# The Courant–Fischer min–max theorem

The Courant–Fischer theorem expresses each eigenvalue of a Hermitian problem $Hv=eSv$ as an extremum over subspaces, without reference to eigenvectors. Two matrices can therefore be compared eigenvalue by eigenvalue through their quadratic forms. Applied to a dynamical matrix, the theorem shows that stiffening a bond lowers no vibrational frequency, and it limits how far each frequency can rise.

## Premises and conventions

1. $H$ is a Hermitian $n\times n$ matrix with $n$ finite. A dagger denotes the conjugate transpose.
2. $S$ is Hermitian and positive definite: $x^\dagger Sx>0$ for every nonzero $x\in\mathbb C^n$. The standard eigenproblem is the case $S=I$.
3. The eigenvalues of the pair $(H,S)$ are the roots of $\det(H-eS)=0$. Step 1 shows that they are real. They are counted with multiplicity and numbered in ascending order, $e_1\le e_2\le\dots\le e_n$.
4. For Hermitian matrices, $H\preceq H'$ means that $x^\dagger(H'-H)x\ge0$ for all $x$, that is, $H'-H$ is positive semidefinite.

The Rayleigh quotient of the pair is

$$R(x)=\frac{x^\dagger Hx}{x^\dagger Sx},\qquad x\ne0. \tag{1}$$

Its numerator is real by premise 1 and its denominator is positive by premise 2. Every maximum or minimum of $R$ over a subspace is taken over the nonzero vectors of that subspace.

The proof uses two results of linear algebra: the spectral theorem (a Hermitian matrix has real eigenvalues and an orthonormal basis of eigenvectors) and the rank–nullity theorem. For real symmetric $H$ and $S$, every step holds with $\mathbb R^n$ in place of $\mathbb C^n$.

## Statement

Under these premises, for each $k=1,\dots,n$,

$$e_k=\min_{\dim U=k}\ \max_{x\in U}R(x), \tag{2}$$

$$e_k=\max_{\dim U=n-k+1}\ \min_{x\in U}R(x), \tag{3}$$

where $U$ runs over all subspaces of $\mathbb C^n$ of the stated dimension. If $H'$ is a second Hermitian matrix and $e'_k$ are the ascending eigenvalues of $(H',S)$, with the same $S$, then

$$H\preceq H'\quad\Longrightarrow\quad e_k\le e'_k\quad\text{for every }k. \tag{4}$$

## Proof

### Step 1. An S-orthonormal eigenbasis

By the spectral theorem, $S=X\,\mathrm{diag}(s_i)\,X^\dagger$ with $X$ unitary. Each $s_i$ is the value of $x^\dagger Sx$ on a column of $X$, so $s_i>0$. The matrices

$$S^{\pm1/2}=X\,\mathrm{diag}\big(s_i^{\pm1/2}\big)\,X^\dagger$$

therefore exist, are Hermitian and are inverse to each other. It follows that $\tilde H=S^{-1/2}HS^{-1/2}$ is Hermitian. Since $H-eS=S^{1/2}(\tilde H-eI)S^{1/2}$,

$$\det(H-eS)=\det S\,\det(\tilde H-eI).$$

The eigenvalues of the pair are thus those of $\tilde H$, with the same multiplicities, and they are real.

Let $y_1,\dots,y_n$ be orthonormal eigenvectors with $\tilde Hy_i=e_iy_i$, and set $v_i=S^{-1/2}y_i$. The $v_i$ form a basis because $S^{-1/2}$ is invertible. They solve the generalised problem:

$$Hv_i=S^{1/2}\tilde Hy_i=e_iS^{1/2}y_i=e_iSv_i.$$

From $v_i^\dagger Sv_j=y_i^\dagger y_j$ we obtain

$$v_i^\dagger Sv_j=\delta_{ij},\qquad v_i^\dagger Hv_j=e_j\,\delta_{ij}. \tag{5}$$

### Step 2. The Rayleigh quotient is a weighted mean

Expand a nonzero vector as $x=\sum_ia_iv_i$. By (5) the cross terms vanish in both quadratic forms, leaving $x^\dagger Sx=\sum_i|a_i|^2$ and $x^\dagger Hx=\sum_ie_i|a_i|^2$. Hence

$$R(x)=\sum_{i=1}^nw_ie_i,\qquad w_i=\frac{|a_i|^2}{\sum_j|a_j|^2}\ge0,\qquad\sum_{i=1}^nw_i=1. \tag{6}$$

Define two subspaces that share the vector $v_k$:

$$V_k=\mathrm{span}(v_1,\dots,v_k),\qquad W_k=\mathrm{span}(v_k,\dots,v_n).$$

Their dimensions are $k$ and $n-k+1$. For $x\in V_k$ the weights with $i>k$ vanish, and the ascending order gives

$$e_k-R(x)=\sum_{i\le k}w_i\,(e_k-e_i)\ge0.$$

For $x\in W_k$ the weights with $i<k$ vanish, and

$$R(x)-e_k=\sum_{i\ge k}w_i\,(e_i-e_k)\ge0.$$

Both inequalities become equalities at $x=v_k$. Therefore

$$\max_{x\in V_k}R(x)=e_k=\min_{x\in W_k}R(x). \tag{7}$$

Because $V_n=W_1=\mathbb C^n$, this includes the statement that $R$ has minimum $e_1$ and maximum $e_n$ on the whole space.

### Step 3. The inner extrema exist

Let $U$ be any subspace of dimension $d\ge1$, and let the columns of the $n\times d$ matrix $Q$ be a basis of it. Each $x\in U$ is $Qz$ for a unique $z\in\mathbb C^d$, and

$$R(Qz)=\frac{z^\dagger(Q^\dagger HQ)z}{z^\dagger(Q^\dagger SQ)z}. \tag{8}$$

Both projected matrices are Hermitian. The matrix $Q^\dagger SQ$ is positive definite, because $z\ne0$ implies $Qz\ne0$. Steps 1 and 2 therefore apply to the projected pair $(Q^\dagger HQ,\,Q^\dagger SQ)$. Its eigenvalues $\theta_1\le\dots\le\theta_d$ are called the Ritz values of $U$. By the last statement of Step 2, $R$ attains on $U$ the minimum $\theta_1$ and the maximum $\theta_d$. The inner extrema in (2) and (3) are thus well defined.

### Step 4. Large subspaces intersect

For two subspaces $U$ and $W$ of $\mathbb C^n$, consider the linear map $(x,y)\mapsto x-y$ on pairs with $x\in U$ and $y\in W$. Its domain has dimension $\dim U+\dim W$. Its image lies in $\mathbb C^n$ and so has dimension at most $n$. Its kernel consists of the pairs $(x,x)$ with $x\in U\cap W$. The rank–nullity theorem gives

$$\dim(U\cap W)\ge\dim U+\dim W-n. \tag{9}$$

Two subspaces whose dimensions add up to $n+1$ therefore share a nonzero vector.

### Step 5. The min–max formula

Let $U$ be any subspace of dimension $k$. The dimensions of $U$ and $W_k$ add up to $n+1$, so by (9) there is a nonzero $x_0\in U\cap W_k$. Then

$$\max_{x\in U}R(x)\ \ge\ R(x_0)\ \ge\ e_k.$$

The first inequality holds because $x_0\in U$, and the second follows from (7) because $x_0\in W_k$. No subspace of dimension $k$ has a maximum below $e_k$. By (7), the subspace $V_k$ has dimension $k$ and a maximum equal to $e_k$. The minimum over subspaces is therefore attained and equals $e_k$, which proves (2).

### Step 6. The max–min formula

Now let $U$ be any subspace of dimension $n-k+1$. The dimensions of $U$ and $V_k$ add up to $n+1$, so there is a nonzero $x_0\in U\cap V_k$, and by (7)

$$\min_{x\in U}R(x)\ \le\ R(x_0)\ \le\ e_k.$$

No subspace of this dimension has a minimum above $e_k$, and $W_k$ attains $e_k$. This proves (3). Neither Step 5 nor Step 6 required distinct eigenvalues, so both formulas hold for degenerate spectra.

### Step 7. Monotonicity

Let $R'$ be the Rayleigh quotient of $(H',S)$ and put $\Delta=H'-H$. The two quotients have the same denominator, so $H\preceq H'$ gives

$$R'(x)-R(x)=\frac{x^\dagger\Delta x}{x^\dagger Sx}\ge0$$

for every nonzero $x$. Let $V'_k$ be the span of the first $k$ eigenvectors of $(H',S)$. Then

$$e_k\ \le\ \max_{x\in V'_k}R(x)\ \le\ \max_{x\in V'_k}R'(x)\ =\ e'_k.$$

The first relation is (2), with $V'_k$ as one admissible subspace. The second is the pointwise inequality $R\le R'$. The third is (7) for the primed pair. This proves (4), with no assumption that $H$ and $H'$ commute or share eigenvectors.

The premise of a common $S$ cannot be dropped. For $n=1$ and $H=H'=1$, changing $S$ from $1$ to $2$ lowers the eigenvalue from $1$ to $1/2$.

The converse of (4) is false. With $S=I$, $H=\mathrm{diag}(0,2)$ and $H'=\mathrm{diag}(3,1)$, the sorted eigenvalues rise from $(0,2)$ to $(1,3)$, although $\Delta=\mathrm{diag}(3,-1)$ is indefinite. The index $k$ in (4) labels a position in the sorted list, and the eigenvector at that position can change.

## Consequences

### Size of the shifts

Let $\Delta$ be any Hermitian matrix, and let $\delta_{\min}$ and $\delta_{\max}$ be the extreme eigenvalues of $(\Delta,S)$. Step 2 applied to that pair gives $\delta_{\min}\,x^\dagger Sx\le x^\dagger\Delta x\le\delta_{\max}\,x^\dagger Sx$, which means

$$H+\delta_{\min}S\ \preceq\ H'\ \preceq\ H+\delta_{\max}S.$$

Adding $\delta\,S$ to $H$ adds $\delta$ to every eigenvalue of the pair. Two applications of (4) then give Weyl's bounds,

$$e_k+\delta_{\min}\le e'_k\le e_k+\delta_{\max}. \tag{10}$$

The cyclic property of the trace gives $\sum_ke_k=\mathrm{tr}\,\tilde H=\mathrm{tr}(S^{-1}H)$. Subtracting this from the same relation for $H'$ fixes the total shift:

$$\sum_{k=1}^n(e'_k-e_k)=\mathrm{tr}(S^{-1}\Delta). \tag{11}$$

### Interlacing for a change of low rank

Let $\Delta$ be positive semidefinite with rank $r$, and let $k+r\le n$. The kernel of $\Delta$ has dimension $n-r$. By (9), its intersection with $V_{k+r}$ has dimension at least $(n-r)+(k+r)-n=k$. Choose a subspace $U$ of dimension $k$ inside this intersection.

On $U$ we have $R'=R$ because $\Delta x=0$, and $R\le e_{k+r}$ by (7). Formula (2) for the primed pair gives $e'_k\le\max_UR'\le e_{k+r}$. Together with (4),

$$e_k\le e'_k\le e_{k+r}. \tag{12}$$

If a level has multiplicity $g>r$, the two ends of (12) coincide for its first $g-r$ indices. At least $g-r$ of its eigenvalues therefore stay where they were.

### Bounds from a trial subspace

Take the subspace of Step 3, with Ritz values $\theta_j$, and map the eigenvectors of the projected pair into $\mathbb C^n$ with $Q$. By (7) and (8), the first $j$ of these vectors span a subspace of dimension $j$ on which the maximum of $R$ is $\theta_j$. The vectors numbered $j$ to $d$ span a subspace of dimension $d-j+1$ on which the minimum is $\theta_j$. Use the first in (2) with $k=j$, and the second in (3) with $k=n-d+j$:

$$e_j\le\theta_j\le e_{n-d+j},\qquad j=1,\dots,d. \tag{13}$$

Diagonalising in a subspace thus gives an upper bound on each of the lowest $d$ eigenvalues.

## The dynamical matrix with one stiffened bond

Consider a free cluster of $N$ classical point masses $m_\alpha$ joined by central springs with constants $\kappa_{\alpha\beta}>0$. Every spring has its rest length in the reference geometry, and the energy is kept to second order in the displacements $\mathbf u_\alpha$. These are collected in a vector $u\in\mathbb R^n$ with $n=3N$.

Let $\mathbf t_{\alpha\beta}$ be the unit vector from atom $\beta$ to atom $\alpha$. To first order, the bond length changes by

$$\mathbf t_{\alpha\beta}\cdot(\mathbf u_\alpha-\mathbf u_\beta)=b_{\alpha\beta}^Tu.$$

The bond vector $b_{\alpha\beta}$ holds $\mathbf t_{\alpha\beta}$ in the three entries of atom $\alpha$, $-\mathbf t_{\alpha\beta}$ in those of atom $\beta$, and zeros elsewhere. Each spring stores the energy $\tfrac12\kappa_{\alpha\beta}(b_{\alpha\beta}^Tu)^2$, and the sum over springs is $\tfrac12u^TKu$. Newton's equation $M\ddot u=-Ku$ with $u\propto\cos\omega t$ becomes

$$Ku=\omega^2Mu,\qquad K=\sum_{\text{bonds}}\kappa_{\alpha\beta}\,b_{\alpha\beta}b_{\alpha\beta}^T, \tag{14}$$

where the diagonal matrix $M$ contains each mass three times. The premises hold with $H=K$, $S=M$ and $e_k=\omega_k^2$. The matrix $\tilde H$ of Step 1 is the dynamical matrix $M^{-1/2}KM^{-1/2}$. Since $u^TKu\ge0$, all $\omega_k^2$ are nonnegative, and we take $\omega_k\ge0$.

Now raise the constant of the bond between atoms 1 and 2 by $\Delta\kappa>0$, keeping its rest length and all masses fixed. The reference geometry remains an equilibrium. With $b=b_{12}$, the change is $\Delta=\Delta\kappa\,bb^T$. It has rank one, and it is positive semidefinite because $u^T\Delta u=\Delta\kappa\,(b^Tu)^2$.

The pair $(\Delta,M)$ has the eigenvalue zero on the $n-1$ dimensions orthogonal to $b$. Substitution shows that $M^{-1}b$ is the remaining eigenvector, with

$$\delta_{\max}=\Delta\kappa\;b^TM^{-1}b=\frac{\Delta\kappa}{\mu},\qquad\frac1\mu=\frac1{m_1}+\frac1{m_2}.$$

Equations (10) and (12) give

$$\omega_k^2\ \le\ {\omega'_k}^2\ \le\ \min\Big(\omega_{k+1}^2,\ \omega_k^2+\frac{\Delta\kappa}{\mu}\Big), \tag{15}$$

where the entry $\omega_{k+1}^2$ is omitted for $k=n$. Equation (11) gives the sum rule

$$\sum_{k=1}^n\big({\omega'_k}^2-\omega_k^2\big)=\frac{\Delta\kappa}{\mu}. \tag{16}$$

A mode has zero frequency precisely when $b_{\alpha\beta}^Tu=0$ for every bond. This condition does not involve the spring constants, so stiffening leaves the zero modes unchanged.

## Numerical illustration: a model Si₄ cluster

Take four Si atoms of mass $m$ = 28.085 amu. We assume a regular tetrahedron with a spring on each of its six edges and an assumed constant $\kappa$ = 100 N/m. One bond is stiffened by an assumed fraction $\eta=\Delta\kappa/\kappa$ = 0.4. All results below belong to this spring model.

We use the scaled eigenvalues $\lambda=m\omega^2/\kappa$. Since $\mu=m/2$, the quantity $\Delta\kappa/\mu$ becomes $2\eta$ on this scale. With $c$ the speed of light, the wavenumber of a mode is $\tilde\nu=\omega/(2\pi c)=\tilde\nu_0\sqrt\lambda$, where $\tilde\nu_0=\sqrt{\kappa/m}/(2\pi c)$ = 245.8 cm⁻¹.

### Spectrum before stiffening

Let $B$ be the $6\times12$ matrix whose rows are the bond vectors, with $b^T$ first. Then $K/\kappa=B^TB$, whose nonzero eigenvalues are those of $G=BB^T$. The entries of $G$ are $2$ on the diagonal, $\cos(\pi/3)=1/2$ for two edges that share an atom, and $0$ for opposite edges. Thus

$$G=\tfrac32I+\tfrac12(J-P), \tag{17}$$

where $J$ is the matrix of ones and $P$ exchanges each edge with its opposite. There are three eigenspaces:

- The uniform vector has $J=6$ and $P=1$, so $\lambda=4$. This is the breathing mode.
- The vectors odd under $P$ span three dimensions and have $J=0$, so $\lambda=2$.
- The vectors even under $P$ with zero sum span two dimensions and have $J=0$, so $\lambda=1$.

Hence $B$ has rank six. The other six eigenvalues of $B^TB$ vanish and belong to the three translations and three rotations.

### Spectrum after stiffening

If $z$ is a unit eigenvector of $G$ with eigenvalue $\lambda$, then $B^Tz/\sqrt\lambda$ is a unit eigenvector of $B^TB$. Its overlap with $b$ is $(Gz)_1/\sqrt\lambda=\sqrt\lambda\,z_1$. The squared length $q_\lambda$ of the projection of $b$ on an eigenspace is therefore $\lambda$ times the first diagonal entry of the corresponding projector of $G$. For $\lambda=4,2,1$ the projectors are $J/6$, $(I-P)/2$ and $(I+P)/2-J/6$, with diagonal entries $1/6$, $1/2$ and $1/3$. So

$$q_4=\tfrac23,\qquad q_2=1,\qquad q_1=\tfrac13. \tag{18}$$

The vector $b$ is orthogonal to the zero modes. For $\lambda$ outside the unperturbed spectrum, the matrix determinant lemma gives

$$\det(\lambda I-B^TB-\eta\,bb^T)=\lambda^6(\lambda-1)^2(\lambda-2)^3(\lambda-4)\Big[1-\eta\Big(\frac{q_1}{\lambda-1}+\frac{q_2}{\lambda-2}+\frac{q_4}{\lambda-4}\Big)\Big].$$

Multiplying out gives the characteristic polynomial $\lambda^6(\lambda-1)(\lambda-2)^2\,p(\lambda)$, with

$$p(\lambda)=\lambda^3-(7+2\eta)\lambda^2+(14+9\eta)\lambda-8(1+\eta). \tag{19}$$

Here $p(1)=-\eta$, $p(2)=2\eta$ and $p(4)=-4\eta$, while $p$ is positive for large $\lambda$. For every $\eta>0$ there is thus one root between 1 and 2, one between 2 and 4, and one above 4. This confirms the interlacing (12) by a route that does not use the theorem.

### Comparison with the bounds

The table lists the nonzero modes from diagonalising the $12\times12$ matrices. The three eigenvalues that move are the roots of (19).

| $k$ | $\lambda_k$ | $\lambda'_k$ | upper bound (15) | $\tilde\nu_k$ (cm⁻¹) | $\tilde\nu'_k$ (cm⁻¹) |
|---|---|---|---|---|---|
| 7 | 1 | 1.000 | 1.000 | 245.8 | 245.8 |
| 8 | 1 | 1.087 | 1.800 | 245.8 | 256.3 |
| 9 | 2 | 2.000 | 2.000 | 347.7 | 347.7 |
| 10 | 2 | 2.000 | 2.000 | 347.7 | 347.7 |
| 11 | 2 | 2.375 | 2.800 | 347.7 | 378.8 |
| 12 | 4 | 4.338 | 4.800 | 491.7 | 512.0 |

No frequency falls, as (4) requires. Modes 7, 9 and 10 keep their frequencies because the two ends of (15) coincide for them. The shifts of $\lambda$ for modes 8, 11 and 12 add up to 0.800, which is the value $2\eta$ demanded by (16).

At $\eta$ = 0.4, formulas (2) and (3), with trial subspaces spanned by unperturbed modes, give a sharper upper bound on mode 8 and a sharper lower bound on mode 12 than (15) does. For a unit vector $u\in V_8$, let $\bar u$ be its component in the eigenspace $\lambda=1$. The scaled quotient of the stiffened cluster is $|\bar u|^2+\eta\,(b^T\bar u)^2$, which by the Cauchy–Schwarz inequality is at most $1+\eta q_1$. On $W_{12}$, the line of the breathing mode, the quotient is $4+\eta q_4$. Using $V_8$ in (2) and $W_{12}$ in (3),

$$\lambda'_8\le1+\frac\eta3,\qquad\lambda'_{12}\ge4+\frac{2\eta}3. \tag{20}$$

The min–max formula thus places mode 8 at or below 261.7 cm⁻¹, and diagonalisation gives 256.3 cm⁻¹. The max–min formula places mode 12 at or above 507.8 cm⁻¹, and diagonalisation gives 512.0 cm⁻¹.

The shifts $\lambda'_k-\lambda_k$ of the three modes that move are plotted against $\eta$, with the masses and the other five springs held fixed. They are nonnegative and add up to $2\eta$, so none exceeds Weyl's bound $2\eta$. The shift of mode 8 stays below $\eta/3$ and that of mode 12 above $2\eta/3$, as (20) requires, and each curve is tangent to its bound at $\eta=0$.

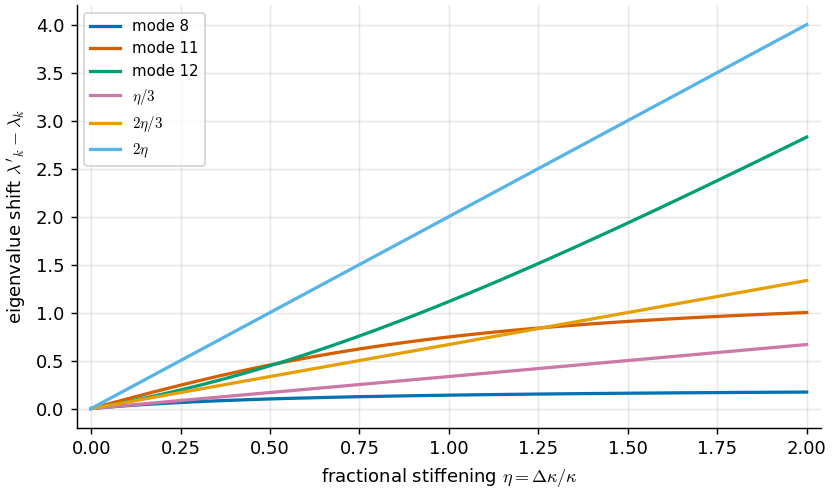

